# Reading a growth rate from areas under defect curves

An oxide scale MO thickens at a rate $dX/dt=k/X$, where $X$ is its thickness. In this model, metal crosses the scale as interstitials (fraction $y$) and vacancies (fraction $y_v$), with equal diffusivities $D$ and $yy_v=K_F$. The scale is neutral throughout and electrons are fast, so $k=\tfrac12\int D(y+y_v)\,d\ln p$. On a logarithmic pressure axis, area therefore measures $k$.

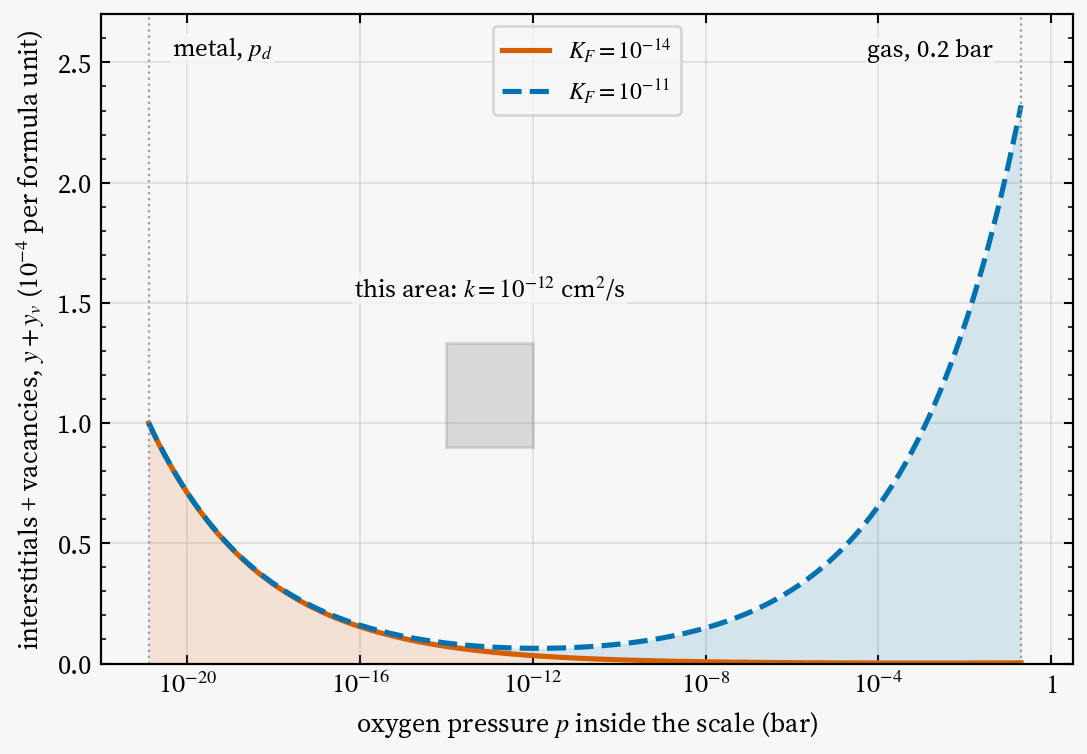

**Calibrate.** The grey box is 2 decades wide and about 0.43 high: area 0.87.

**Measure the left lobe.** It falls as $p^{-1/6}$, so its area is its edge height times $6/\ln 10\approx2.6$ decades. With edge height 1.0, that makes three boxes, or $k\approx3\times10^{-12}$ cm²/s for the solid curve.

**Measure the right lobe.** The dashed curve climbs as $p^{1/6}$, so the same width applies. Read its height at the gas line and triple it: about seven more boxes, ten in all.

**Now double the gas pressure.** The curves stay put; the right boundary moves 0.3 decade. Under the dashed curve, the new strip holds about 0.8 box, so $k$ rises by roughly 8%. Under the solid curve, the strip has almost no height, and $k$ barely responds.